# Accelerated collapse time of a circular via wall

Metal that grows on the wall of a circular via shrinks the surface on which it grows. If that surface carries a fixed amount of a growth catalyst, the catalyst is crowded onto a smaller area, the growth speeds up, and the opening collapses at an increasing rate. This tutorial derives the time at which the opening reaches a given radius, the time at which it closes, and the thickness that a flat surface gains in the meantime.

## 1. Premises and conventions

The via is described by the radius $r(t)$ of its open bore, measured from the axis to the interface between metal and electrolyte. Deposition starts at $t=0$, when $r=R$, so the deposit on the wall has thickness $R-r$. The growth speed $V$ is measured along the surface normal that points from the metal into the electrolyte, and it is positive for deposition. The coverage $\theta$ is the fraction of surface sites occupied by the adsorbed catalyst.

The model consists of five premises.

**P1. Geometry.** The wall is a segment of a right circular cylinder of length $L$. It stays circular about the same axis, and coverage and speed are independent of angle and of axial position. The interface is treated as a sharp continuum surface down to $r=0$.

**P2. Sites and initial coverage.** The number of sites per unit area, $\Gamma$, is constant. At $t=0$ the coverage has the uniform value $q$, with $0<q<1$.

**P3. Conserved adsorbate.** While $\theta<1$, the catalyst rides on the moving surface. It is not buried in the metal, it does not desorb, it is not supplied from the electrolyte, and it has no net flow through the ends of the segment.

**P4. Linear growth law.** The growth speed is

$$V=v_0+v_1\theta , \tag{1}$$

where $v_0$ and $v_1$ are positive constants. The overpotential, the metal-ion concentration at the surface and the temperature are taken as uniform and steady, so that they enter through these two constants.

**P5. Saturation.** The coverage cannot exceed 1. Catalyst for which no site remains leaves the surface and plays no further part.

By Eq. (1), a catalyst-free surface grows at $v_0$. Two other speeds recur below, the initial speed $V_q$ and the saturated speed $V_s$:

$$V_q=v_0+v_1q,\qquad V_s=v_0+v_1 . \tag{2}$$

Since $0<q<1$, they are ordered as $v_0<V_q<V_s$. Premises P1 to P4 determine the motion up to saturation, and P5 continues it to closure.

## 2. Coverage on the shrinking wall

By P1 the segment has area $2\pi rL$. By P2 it carries $2\pi rL\Gamma$ sites, of which the fraction $\theta$ is occupied. The number of adsorbed particles is therefore

$$N=2\pi rL\Gamma\theta .$$

By P3 this number keeps its initial value $2\pi RL\Gamma q$. Equating the two expressions and cancelling $2\pi L\Gamma$ gives

$$\theta(r)=\frac{qR}{r}. \tag{3}$$

Neither the segment length nor the site density remains in the result. Halving the radius doubles the coverage, as long as the doubled value does not exceed 1. The coverage reaches 1 at the saturation radius

$$r_s=qR , \tag{4}$$

so Eq. (3) holds for $qR\le r\le R$. We call this range the conserved stage.

The normal that points into the electrolyte points toward the axis, so growth reduces the radius:

$$\frac{dr}{dt}=-V . \tag{5}$$

Differentiating Eq. (3) with the chain rule and using Eq. (5) gives the rate at which the coverage rises:

$$\frac{d\theta}{dt}=-\frac{qR}{r^2}\,\frac{dr}{dt}=\frac{1}{r}\,V\theta .$$

The factor $1/r$ is the curvature of the wall's cross-section, counted as positive for this concave surface. The relative rate of enrichment, $\theta^{-1}d\theta/dt$, thus equals curvature times growth speed. A flat surface keeps its area as it grows, so under P2 to P4 it keeps the coverage $q$ and the speed $V_q$. It serves below as the reference surface.

## 3. Equation of motion

Substituting Eq. (3) into the growth law, Eq. (1), gives the speed as a function of the radius:

$$V(r)=v_0+\frac{a}{r},\qquad a=v_1qR . \tag{6}$$

The constant $a$ has the dimension of area per time. It combines the activity of the catalyst, $v_1$, with the amount of catalyst per unit length of via, which is proportional to $qR$. With Eq. (5), the radius obeys

$$\frac{dr}{dt}=-\frac{v_0r+a}{r},\qquad r(0)=R . \tag{7}$$

The right side is negative throughout the conserved stage, so the radius falls steadily and can replace time as the independent variable. The collapse accelerates, because

$$\frac{dV}{dt}=\frac{dV}{dr}\,\frac{dr}{dt}=\left(-\frac{a}{r^2}\right)(-V)=\frac{aV}{r^2}>0 .$$

The combination $v_0r+a$ has a direct meaning. The metal deposited in the segment has volume $\pi L(R^2-r^2)$, and its rate of increase is

$$Q=-2\pi Lr\,\frac{dr}{dt}=2\pi L\,(v_0r+a). \tag{8}$$

The term in $v_0r$ is the uncatalysed deposition, which falls in proportion to the wall area. The term in $a$ is the catalysed deposition, which is constant because the number of catalyst particles is constant. The volume deposited per unit time therefore decreases during the collapse, although the wall moves faster and faster.

## 4. Time to reach a given radius

**Step 1: separate the variables.** Equation (7) gives $dt=-r\,dr/(v_0r+a)$. Integrate from the initial state, at time 0 and radius $R$, to the state at time $t$ and radius $r$. The minus sign reverses the limits, and with $s$ as the integration variable,

$$t=\int_r^R\frac{s\,ds}{v_0s+a}. \tag{9}$$

**Step 2: divide out the fraction.** Write the numerator as $s=[(v_0s+a)-a]/v_0$, which is allowed because $v_0>0$. Then

$$\frac{s}{v_0s+a}=\frac{1}{v_0}-\frac{a}{v_0}\,\frac{1}{v_0s+a}.$$

**Step 3: integrate each term.** The first term integrates to $(R-r)/v_0$. In the second, substitute $u=v_0s+a$, so that $ds=du/v_0$. The variable $u$ is positive over the whole interval, and

$$\int_r^R\frac{ds}{v_0s+a}=\frac{1}{v_0}\int_{v_0r+a}^{v_0R+a}\frac{du}{u}=\frac{1}{v_0}\ln\frac{v_0R+a}{v_0r+a}.$$

**Step 4: collect the terms.** The wall reaches the radius $r$ at the time

$$\boxed{\,t(r)=\frac{R-r}{v_0}-\frac{a}{v_0^2}\ln\frac{v_0R+a}{v_0r+a}\,},\qquad qR\le r\le R . \tag{10}$$

This is the collapse time under P1 to P4. The first term is the time that a catalyst-free wall needs to advance by $R-r$. The logarithm is positive for $r<R$, so the term subtracted is the time saved by the catalyst. By Eq. (8), the argument of the logarithm is the initial rate of volume deposition divided by the present one.

**Step 5: verify the solution.** At $r=R$ both terms vanish, which is the initial condition. Differentiation gives

$$\frac{dt}{dr}=-\frac{1}{v_0}+\frac{a}{v_0(v_0r+a)}=-\frac{r}{v_0r+a},$$

which is the reciprocal of Eq. (7). This derivative is negative, so Eq. (10) assigns one radius to each time in the conserved stage.

## 5. Saturation and closure

The conserved stage ends at $r=qR$. With $a=v_1qR$, the two expressions in the logarithm become

$$v_0R+a=RV_q,\qquad v_0qR+a=qRV_s .$$

Inserting them into Eq. (10) gives the saturation time:

$$t_s=\frac{R(1-q)}{v_0}-\frac{v_1qR}{v_0^2}\ln\frac{V_q}{qV_s}. \tag{11}$$

For $r<qR$, the wall has fewer sites than there were catalyst particles at the start. By P5 the surplus leaves and the coverage stays at 1. The speed is then the constant $V_s$. It joins continuously onto Eq. (6), because $V(qR)=v_0+v_1$. In this saturated stage,

$$t(r)=t_s+\frac{qR-r}{V_s},\qquad 0\le r\le qR . \tag{12}$$

Setting $r=0$ gives the closure time under P1 to P5:

$$\boxed{\,t_c=\frac{R(1-q)}{v_0}-\frac{v_1qR}{v_0^2}\ln\frac{V_q}{qV_s}+\frac{qR}{V_s}\,}. \tag{13}$$

By P1, all cross-sections of the segment close at this same moment.

The restriction $r\ge qR$ on Eq. (10) has a calculable effect. Setting $r=0$ in that equation, which would require coverages above 1, gives a formal time

$$t_*=\frac{R}{v_0}-\frac{a}{v_0^2}\ln\left(1+\frac{v_0R}{a}\right).$$

The two descriptions agree down to $r=qR$. For the remaining distance, the formal solution takes $qR/v_0-(a/v_0^2)\ln(1+v_0/v_1)$, whereas the saturated wall takes $qR/V_s$. Subtracting the first from the second, and using $qR/V_s-qR/v_0=-a/(v_0V_s)$, gives

$$t_c-t_*=\frac{a}{v_0^2}\left[\ln\left(1+\frac{v_0}{v_1}\right)-\frac{v_0}{v_0+v_1}\right]. \tag{14}$$

For $z>0$, the integral $\ln(1+z)=\int_0^z dw/(1+w)$ exceeds $z/(1+z)$, because the integrand is larger than $1/(1+z)$ inside the interval. With $z=v_0/v_1$, this shows that the bracket is positive. Using Eq. (10) down to the axis therefore underestimates the closure time by the amount in Eq. (14).

## 6. Scaling and limiting cases

Define the scaled radius $x=r/R$, the scaled time $\tau=v_0t/R$ and the catalytic strength $k=v_1/v_0$. Then $a/(v_0R)=kq$, and Eqs. (10) and (13) become

$$\tau(x)=1-x-kq\ln\frac{1+kq}{x+kq},\qquad q\le x\le1, \tag{15}$$

$$\tau_c=1-q-kq\ln\frac{1+kq}{q(1+k)}+\frac{q}{1+k}. \tag{16}$$

The initial radius has dropped out of Eq. (16). At fixed $q$, $v_0$ and $v_1$, the closure time $t_c=\tau_cR/v_0$ is proportional to $R$.

**Weak catalyst.** For $k\to0$ at fixed $q$, the logarithm in Eq. (16) tends to $\ln(1/q)$, and $q/(1+k)=q-kq+O(k^2)$. Hence

$$\tau_c=1-kq\left(1+\ln\frac1q\right)+O(k^2).$$

A wall held at the coverage $q$ would have $\tau_c=1/(1+kq)=1-kq+O(k^2)$. The extra term, $kq\ln(1/q)$, is the first-order saving due to enrichment.

**Empty and full initial coverage.** For $q\to0$, the product $q\ln q$ tends to zero, so $\tau_c\to1$ and $t_c\to R/v_0$. For $q\to1$, the logarithm vanishes, so $\tau_c\to1/(1+k)$ and $t_c\to R/V_s$. These are the closure times of walls that move at the constant speeds $v_0$ and $V_s$.

**Vanishing uncatalysed growth.** For $v_0\to0$ at fixed $a$, the two terms of Eq. (10) diverge separately. Write the logarithm as $\ln(1+v_0R/a)-\ln(1+v_0r/a)$ and expand both parts:

$$\ln\frac{v_0R+a}{v_0r+a}=\frac{v_0(R-r)}{a}-\frac{v_0^2(R^2-r^2)}{2a^2}+O(v_0^3).$$

After multiplication by $a/v_0^2$, the first term cancels $(R-r)/v_0$ in Eq. (10), leaving

$$t(r)\to\frac{R^2-r^2}{2a}.$$

In this limit the open area $\pi r^2$ falls at the constant rate $2\pi a$, in agreement with Eq. (8). Evaluating at $r=qR$ and adding the saturated stage, which now lasts $qR/v_1$, gives

$$t_c\to\frac{R(1-q^2)}{2v_1q}+\frac{qR}{v_1}=\frac{R(1+q^2)}{2v_1q}. \tag{17}$$

**Dependence on the initial coverage.** In scaled variables, Eq. (9) and the saturated stage together give

$$\tau_c=\int_q^1\frac{x\,dx}{x+kq}+\frac{q}{1+k}.$$

Differentiate with respect to $q$ by the Leibniz rule. The moving lower limit contributes $-1/(1+k)$, which cancels the derivative of the last term. What remains is

$$\frac{d\tau_c}{dq}=-kJ,\qquad J=\int_q^1\frac{x\,dx}{(x+kq)^2}=\ln\frac{1+kq}{q(1+k)}+\frac{kq}{1+kq}-\frac{k}{1+k}. \tag{18}$$

The integral follows from the antiderivative $\ln(x+kq)+kq/(x+kq)$. Its integrand is positive, so $J>0$: a higher initial coverage shortens the closure time.

## 7. Comparison with a flat surface

Let a flat surface start with the same coverage $q$ and obey the same growth law. It grows at $V_q$, as shown in Section 2. When the via closes, the wall has advanced by $R$, and the flat surface has gained the thickness

$$h=V_qt_c,\qquad \frac{h}{R}=(1+kq)\,\tau_c . \tag{19}$$

Two bounds on $h$ follow from the motion of the wall.

For the upper bound, note that the coverage on the wall exceeds $q$ at every $t>0$. The wall thus moves faster than $V_q$ and covers the distance $R$ in less than $R/V_q$.

For the lower bound, use the rate of volume deposition. By Eq. (8) it starts at $2\pi LRV_q$ and falls throughout the conserved stage. In the saturated stage it equals $2\pi LrV_s$ and continues to fall. Filling the volume $\pi R^2L$ therefore takes longer than it would at the initial rate, which is longer than $\pi R^2L/(2\pi LRV_q)=R/(2V_q)$. Together,

$$\frac{R}{2V_q}<t_c<\frac{R}{V_q},\qquad\text{or}\qquad \frac{R}{2}<h<R . \tag{20}$$

Under P1 to P5, enrichment thus shortens the closure time by a factor between 1 and 2 relative to a wall that keeps its initial speed. The factor 2 cannot be replaced by a smaller bound. In the limit $v_0\to0$, Eq. (17) gives $h/R\to(1+q^2)/2$, and this approaches $1/2$ as $q\to0$.

At fixed $k$, the limits of Section 6 show that $h/R$ tends to 1 both for $q\to0$ and for $q\to1$. It is continuous and below 1 in between, so it has a minimum at an intermediate coverage. Differentiating Eq. (19) with the help of Eq. (18) gives $k\tau_c-(1+kq)kJ$, and the minimum therefore satisfies

$$\tau_c=(1+kq)\,J . \tag{21}$$

The two design aims lead to different choices of $q$. The closure time keeps falling as $q$ approaches 1, whereas the thinnest deposit on the flat surface is obtained at a coverage that solves Eq. (21).

The plot below shows $h/R$ from Eq. (19) against $q$, on a logarithmic axis, for $k$ = 1.5, 15 and 150, together with the limit $(1+q^2)/2$ for $v_0\to0$. Each curve of finite $k$ stays between the bounds of Eq. (20), approaches 1 at both ends and passes through a minimum, which for $k$ = 15 lies at $q$ = 0.20. A stronger catalyst deepens the minimum toward $1/2$ and pushes the return to 1 to smaller coverages, while the limiting curve tends to $1/2$ as $q\to0$.

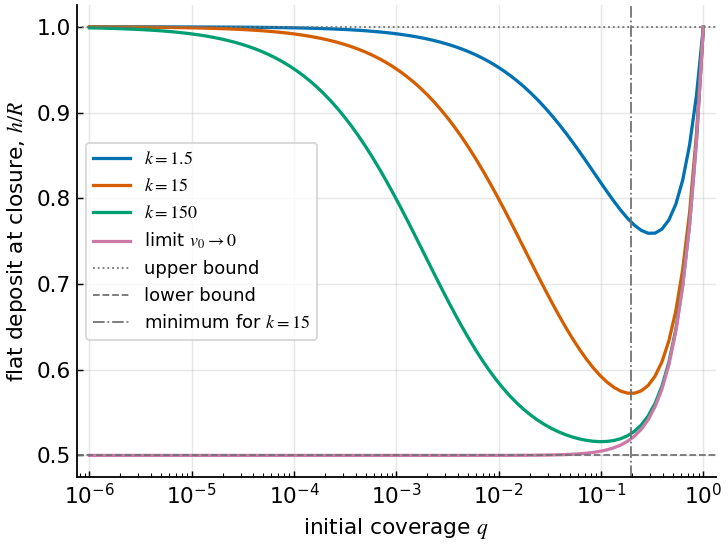

## 8. Numerical illustration: a selenium-catalysed silver via

Consider a model of a silver via of initial radius $R$ = 100 nm, with a selenium catalyst as the adsorbate of P2 and P3. The assumed parameters are an initial coverage $q$ = 0.1, an uncatalysed speed $v_0$ = 0.2 nm/s and a catalytic coefficient $v_1$ = 3 nm/s. All results below belong to this model and are not measured properties of silver or selenium.

**Derived constants.** The catalytic strength is $k$ = 15. Equation (2) gives $V_q$ = 0.500 nm/s and $V_s$ = 3.20 nm/s. Equation (6) gives $a$ = 30 nm²/s, and by Eq. (4) the wall saturates at a radius of 10 nm.

**Conserved stage.** At the saturation radius, the first term of Eq. (10) is 450.0 s. The prefactor $a/v_0^2$ is 750.0 s and the logarithm is 0.4463, so the catalyst saves 334.7 s. The difference is the saturation time, $t_s$ = 115.3 s.

**Saturated stage.** The remaining 10 nm are covered at the speed $V_s$ in 3.1 s. The closure time of Eq. (13) is then $t_c$ = 118.4 s. Using Eq. (10) down to the axis would give 116.9 s, which is too short by the 1.5 s of Eq. (14).

The table follows the collapse, with Eqs. (3), (6) and (10) down to the saturation radius and Eq. (12) for the last row. The final column is the thickness $V_qt$ on the flat surface at the same moment.

| Open radius (nm) | Coverage | Wall speed (nm/s) | Time (s) | Flat deposit (nm) |
|---|---|---|---|---|
| 100 | 0.100 | 0.500 | 0 | 0 |
| 80 | 0.125 | 0.575 | 37.5 | 18.7 |
| 60 | 0.167 | 0.700 | 69.2 | 34.6 |
| 40 | 0.250 | 0.950 | 94.2 | 47.1 |
| 20 | 0.500 | 1.700 | 110.8 | 55.4 |
| 10 | 1 | 3.200 | 115.3 | 57.6 |
| 0 | 1 | 3.200 | 118.4 | 59.2 |

The first fifth of the radius takes 37.5 s, and the last fifth takes 7.7 s.

**Deposit on the flat surface.** At closure the flat surface carries $h$ = 59.2 nm, inside the bounds of Eq. (20). At the same $v_0$ and $v_1$, a numerical solution of Eq. (21) places the minimum of $h$ at $q$ = 0.20, where $h$ = 57.2 nm.

**Effect of the catalyst.** A catalyst-free wall would close in 500 s, and a wall held at its initial coverage would close in 200 s. With the adsorbate conserved up to saturation, the model via closes in 118.4 s, so enrichment on the shrinking wall shortens the closure by a further factor of 1.69.